# Why does the current density in a wedge-shaped plating cell go as 1/r?

**Question**

I am laying out a small nickel test cell. Seen from above, it is a wedge with an opening angle of 45°. The two flat electrodes lie along the straight sides, from 2 cm to 8 cm from the point where their planes would meet. The inner and outer ends are closed by insulating walls bent into circular arcs about that point.

I was told that the primary current density along the cathode is

$$\frac{i(r)}{i_\text{avg}}=\frac{r_2-r_1}{r\,\ln(r_2/r_1)} .$$

How is this derived? Is the relevant distance between the plates the straight chord $2r\sin(\beta/2)$ or the arc $\beta r$? Does the opening angle matter for the distribution? And do the end walls really have to be arcs?

---

**Answer**

The formula follows from Laplace's equation because the potential in this cell depends on the polar angle alone. The relevant distance is the arc $\beta r$. The opening angle affects the voltage but cancels from the normalised distribution. The end walls do have to be arcs, as shown in section 7.

## 1. Premises and conventions

Use cylindrical coordinates $(r,\theta,z)$ with the $z$ axis along the line where the electrode planes would meet. Angles are in radians. The electrolyte fills

$$r_1<r<r_2,\qquad 0<\theta<\beta,\qquad 0<z<h,$$

with $0<r_1<r_2$ and $0<\beta<\pi$. The cathode is the face $\theta=0$ and the anode is the face $\theta=\beta$. The arcs $r=r_1$ and $r=r_2$, the floor $z=0$ and the lid $z=h$ are insulating.

The premises are:

1. The electrolyte obeys Ohm's law, $\mathbf j=-\kappa\nabla\phi$, with a uniform conductivity $\kappa>0$. Here $\phi$ is the potential in the solution.
2. The state is steady, so charge conservation reads $\nabla\cdot\mathbf j=0$.
3. Each electrode metal is an equipotential, and the potential step across each metal–solution interface is uniform over that electrode, whatever the local current density. This premise defines the *primary* distribution.

By premise 3, the solution potential is constant along each electrode. Choose its zero at the cathode and call its value at the anode $V>0$. If the metal potential minus the adjacent solution potential is $E_a$ at the anode and $E_c$ at the cathode, then

$$V=V_\text{cell}-(E_a-E_c),$$

where $V_\text{cell}$ is the anode metal potential minus the cathode metal potential. Thus $V$ is the ohmic voltage across the solution, not the full terminal voltage.

## 2. The boundary-value problem

Inserting Ohm's law into charge conservation gives $-\kappa\nabla^2\phi=0$, because $\kappa$ is uniform. In cylindrical coordinates,

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac1{r^2}\frac{\partial^2\phi}{\partial\theta^2}+\frac{\partial^2\phi}{\partial z^2}=0 .$$

The electrodes fix the potential:

$$\phi(r,0,z)=0,\qquad \phi(r,\beta,z)=V .$$

No current crosses an insulator, so the normal derivative vanishes there:

$$\frac{\partial\phi}{\partial r}=0\ \text{ at } r=r_1,r_2,\qquad \frac{\partial\phi}{\partial z}=0\ \text{ at } z=0,h .$$

## 3. The solution

Look for a potential $\phi=f(\theta)$. It has no radial or vertical derivative, so it satisfies all four insulating conditions at once. Laplace's equation reduces to

$$\frac{1}{r^2}f''(\theta)=0\quad\Longrightarrow\quad f(\theta)=a+c\,\theta .$$

The cathode condition gives $a=0$, and the anode condition gives $c=V/\beta$. Therefore

$$\boxed{\phi=\frac{V\theta}{\beta}}$$

satisfies the differential equation and every boundary condition.

## 4. There is no other solution

The form $f(\theta)$ was a trial, so it remains to show that no different potential fits the same conditions. Consider potentials that are twice continuously differentiable inside the cell and once continuously differentiable up to its boundary. The solution above belongs to this class because $r\ge r_1>0$.

Suppose $\phi_1$ and $\phi_2$ both solve the problem, and let $u=\phi_1-\phi_2$. Then $\nabla^2u=0$, and the product rule gives

$$\nabla\cdot(u\nabla u)=|\nabla u|^2+u\nabla^2u=|\nabla u|^2 .$$

Integrate over the electrolyte and apply the divergence theorem, with $\mathbf n$ the outward normal:

$$\int|\nabla u|^2\,dV_\text{ol}=\oint u\,\frac{\partial u}{\partial n}\,dS .$$

On the electrodes $u=0$, since both potentials take the same prescribed values. On the insulators $\partial u/\partial n=0$. The right side is therefore zero. The integrand on the left is nonnegative and continuous, so $\nabla u=0$ throughout the cell. Hence $u$ is constant, and its value at the electrodes makes that constant zero. The two potentials coincide.

## 5. The current density and its direction

The gradient of a function of $\theta$ is $\nabla\phi=(1/r)(\partial\phi/\partial\theta)\,\mathbf e_\theta$, so

$$\mathbf j=-\frac{\kappa V}{\beta r}\,\mathbf e_\theta .$$

The minus sign says that current runs towards smaller $\theta$, from anode to cathode. At the cathode the normal pointing out of the electrolyte is $-\mathbf e_\theta$. Counting current into the cathode as positive,

$$\boxed{i(r)=\mathbf j\cdot(-\mathbf e_\theta)=\frac{\kappa V}{\beta r}}$$

The same magnitude leaves the anode at the same radius.

This settles the question of distance. Current lines are circular arcs of length $\beta r$, and the field along each arc is uniform, with magnitude $V/(\beta r)$. Replacing the arc by the chord would multiply the current density at fixed $V$ by

$$\frac{\beta}{2\sin(\beta/2)},$$

which exceeds 1 because $\sin x<x$ for $x>0$. That factor does not depend on $r$, so the mistake would change the magnitude but leave the normalised distribution intact.

## 6. Average, total current and resistance

The current density does not depend on $z$. Its average over the cathode area $h(r_2-r_1)$ is therefore

$$i_\text{avg}=\frac{1}{r_2-r_1}\int_{r_1}^{r_2}\frac{\kappa V}{\beta r}\,dr
=\frac{\kappa V}{\beta}\,\frac{\ln(r_2/r_1)}{r_2-r_1}.$$

Dividing the local value by this average cancels $\kappa$, $V$ and $\beta$:

$$\boxed{\frac{i(r)}{i_\text{avg}}=\frac{r_2-r_1}{r\,\ln(r_2/r_1)}}$$

This is the formula you were given. The opening angle has dropped out. The ratio between the two ends is

$$\frac{i(r_1)}{i(r_2)}=\frac{r_2}{r_1}.$$

The total current is the average times the area:

$$I=\frac{\kappa hV}{\beta}\ln\frac{r_2}{r_1},\qquad
R_\Omega=\frac VI=\frac{\beta}{\kappa h\ln(r_2/r_1)} .$$

If the supply fixes $I$ instead of $V$, eliminating $V$ gives

$$i(r)=\frac{I}{h\,r\ln(r_2/r_1)} .$$

At fixed total current, then, neither the conductivity nor the angle changes the local current density. They change the ohmic voltage needed to drive it.

The heat produced in the electrolyte gives an independent check on the resistance. The power density is $|\mathbf j|^2/\kappa$, and the volume element is $r\,dr\,d\theta\,dz$, so

$$P=\int_0^h\!dz\int_0^\beta\!d\theta\int_{r_1}^{r_2}\frac{\kappa V^2}{\beta^2r^2}\,r\,dr
=\frac{\kappa hV^2}{\beta}\ln\frac{r_2}{r_1}=VI .$$

The dissipated power equals the electrical power supplied to the solution, as energy conservation requires.

### Where is the current equal to its average?

Setting $i(r_*)=i_\text{avg}$ gives the logarithmic mean radius

$$r_*=\frac{r_2-r_1}{\ln(r_2/r_1)} .$$

It lies on the electrode: $1/r_*$ is the average of $1/r$ over the interval, so it lies between $1/r_2$ and $1/r_1$. The distribution can now be written compactly as $i/i_\text{avg}=r_*/r$.

### Where is half of the current collected?

The fraction of the current collected between $r_1$ and $r$ is

$$\frac{I(r)}{I}=\frac{\ln(r/r_1)}{\ln(r_2/r_1)} .$$

Setting it to one half gives $r_\text{half}=\sqrt{r_1r_2}$, the geometric mean radius.

The logarithm has a geometric meaning. With $s=\ln(r/r_1)$, one has $r\,\partial/\partial r=\partial/\partial s$. For a potential independent of $z$, Laplace's equation becomes

$$\frac1{r^2}\left(\frac{\partial^2\phi}{\partial s^2}+\frac{\partial^2\phi}{\partial\theta^2}\right)=0 .$$

In the $(s,\theta)$ plane the wedge is a rectangle with sides $\ln(r_2/r_1)$ and $\beta$, and its current is spread evenly over $s$. Equal ratios of radii therefore collect equal currents. Returning to the real electrode, $ds=dr/r$ supplies the factor $1/r$.

## 7. Do the end walls have to be arcs?

Yes, if the cathode is to follow the inverse-distance law. To see this, keep the two electrode planes and the insulating floor and lid, but let the end walls have some other smooth shape, the same at every height. Let the electrolyte cross-section be connected and lie inside the wedge. The potential is then taken as a function of $r$ and $\theta$, continuously differentiable up to the smooth walls.

Assume that the cathode nevertheless has $i(r)=C/r$ with $C>0$. Since $i=(\kappa/r)\,\partial\phi/\partial\theta$ at $\theta=0$, the potential there satisfies

$$\phi=0,\qquad \frac{\partial\phi}{\partial\theta}=\frac C\kappa .$$

The harmonic function $C\theta/\kappa$ has the same value and the same normal derivative on the cathode. By Holmgren's uniqueness theorem, the two functions agree next to the cathode. Harmonic functions are analytic, so they agree throughout the connected electrolyte.

The current density is consequently $-(C/r)\,\mathbf e_\theta$ everywhere. An insulating wall with normal $\mathbf n$ requires $\mathbf n\cdot\mathbf e_\theta=0$. The tangent of the wall in the cross-section must then point along $\mathbf e_\theta$, which means that $r$ is constant along the wall. Each end wall is an arc about the apex.

For a concrete contrast, take a flat wall perpendicular to the cathode, with normal $\mathbf e_x$ along the cathode's radial direction. Since $\mathbf e_\theta\cdot\mathbf e_x=-\sin\theta$, the wedge solution would send the current density

$$\mathbf j\cdot\mathbf e_x=\frac{\kappa V\sin\theta}{\beta r}$$

through it. This is nonzero for $0<\theta<\beta$, so the wedge solution violates the insulating condition on such a wall.

## 8. Numbers for your nickel cell

Take your angle of 45° and radii of 2 cm and 8 cm, with an electrolyte height of 5 cm. Let the supply be set to an average cathode current density of 20 mA/cm². For the model electrolyte I use an assumed conductivity of 10 S/m.

The total current is $I=i_\text{avg}h(r_2-r_1)$, or 0.600 A. The ohmic resistance is 1.13 Ω, so the solution needs $V=IR_\Omega$, or 0.680 V. The current density equals its average at $r_*$ = 4.33 cm, while half of the total current is collected inside $r_\text{half}$ = 4 cm.

The current density falls most steeply near the inner edge and reaches its average at $r_*$, slightly outside $r_\text{half}$. The curve shows $i(r)$ along the cathode from 2 cm to 8 cm, with the average held at 20 mA/cm².

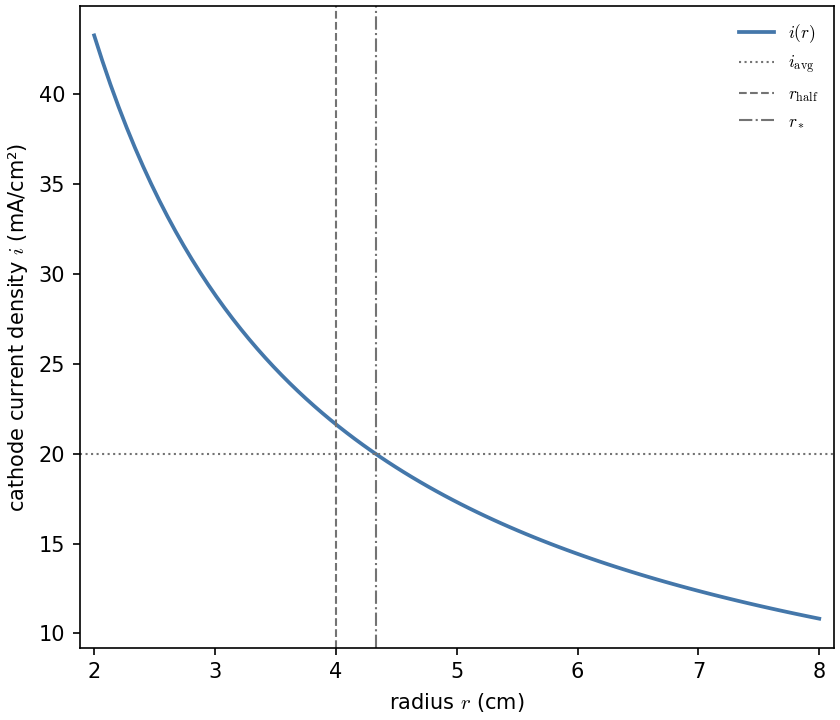

To turn current into deposit, assume that all cathode current deposits nickel and that each atom takes 2 electrons. With atomic mass $m_\text{Ni}$ = 58.69 amu, Faraday's law gives the deposited mass per area after time $t$:

$$\frac{m}{A}=\frac{i(r)\,t\,m_\text{Ni}}{2e},$$

where $e$ is the elementary charge. For $t$ = 600 s the model gives:

| $r$ (cm) | $i/i_\text{avg}$ | $i$ (mA/cm²) | deposit (g/m²) |
|---:|---:|---:|---:|
| 2 | 2.16 | 43.3 | 79.0 |
| 4 | 1.08 | 21.6 | 39.5 |
| 6 | 0.721 | 14.4 | 26.3 |
| 8 | 0.541 | 10.8 | 19.7 |

The inner edge thus receives 4 times the deposit per area of the outer edge, equal to the ratio of the two radii.